Two panels on a dark background share a horizontal axis, ν from 1 to 2, which encodes the energy $E=-1/(2\nu^2)$ in hartree. The ends are hydrogen's 1s and $n=2$ levels. A dotted vertical line near 1.26 marks the energy midway between them.

Panel (a) shows the Green's function $G$, the kernel of $(H-E)^{-1}$, for nonrelativistic hydrogen with a fixed point nucleus. It links two points 1 and 3 bohr from the nucleus. All three curves rise steeply from large negative values at the left edge. The solid blue curve (60° between the position vectors) keeps rising, crosses zero past 1.8 and shoots upward. The solid orange curve (180°) peaks near −0.08, then plunges. The dashed white curve, the 1s term alone, levels off just below zero.

Panel (b) shows, on a logarithmic scale, the error left when $G$ is built from a few shells. Dashed curves keep 1s only; solid curves add $n=2$. In orange, solid lies below dashed throughout: it climbs from 0.01 to about 0.05, while dashed climbs past 2. In blue, solid is nearly flat at about 0.01. Dashed starts slightly lower, dives off the bottom of the panel near 1.66, returns and crosses solid on its way up.

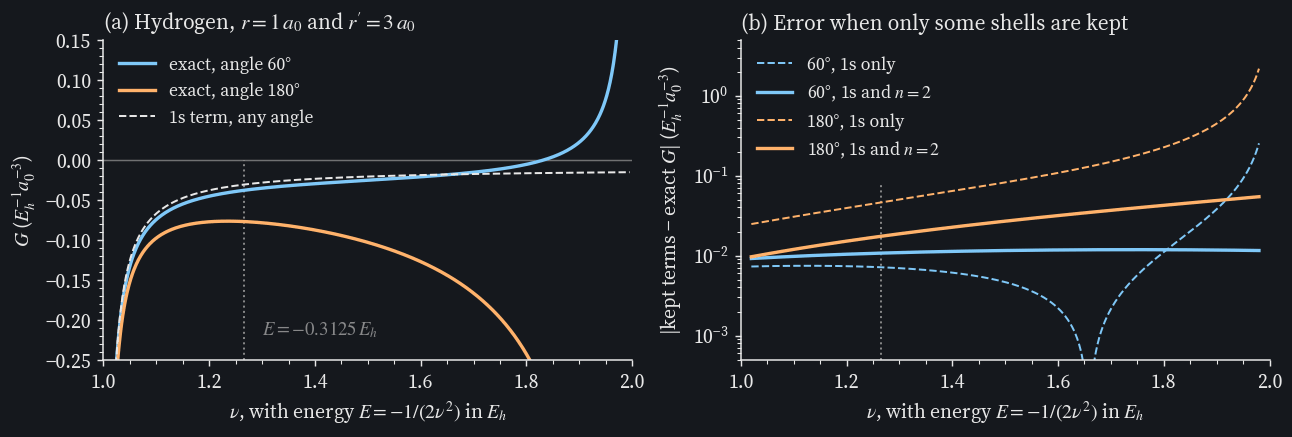

So the larger sum wins at 180° for every energy drawn, but at 60° the single 1s term wins over most of the range. The reason lies in the sign of what is added. Each shell contributes its orbital products divided by $E_n-E$. For $n=2$ at these two radii, 2s and 2p together give a numerator proportional to $3\cos\theta-1$, where $\theta$ is the angle between the position vectors. That is −4 at 180° and +0.5 at 60°.

At 180° the $n=2$ term is large and has the same sign as the missing part, so adding it helps. At 60° it is small and positive, while all the higher shells and the continuum together contribute about −0.01. Leaving out both lets them partly cancel; adding only $n=2$ exposes the negative remainder.

This also fixes where the choice flips. At the blue dip the $n=2$ term exactly balances the remainder. The two blue errors become equal again when that term is twice the remainder. Since the remainder hardly changes there, the distance to the $n=2$ level must halve. At ν = 1.66 this distance is $0.181-0.125=0.056$ hartree; half of it, 0.028, puts $E$ at −0.153 and ν at about 1.81, where the blue curves do cross.

For this pair of points, then:

- **1s only** is the better choice at 60° below that crossing, though its near-perfect value at the dip is a cancellation, not convergence.
- **1s and $n=2$** is better at 180°, and at both angles close to the $n=2$ level, where it carries the diverging term that 1s alone lacks.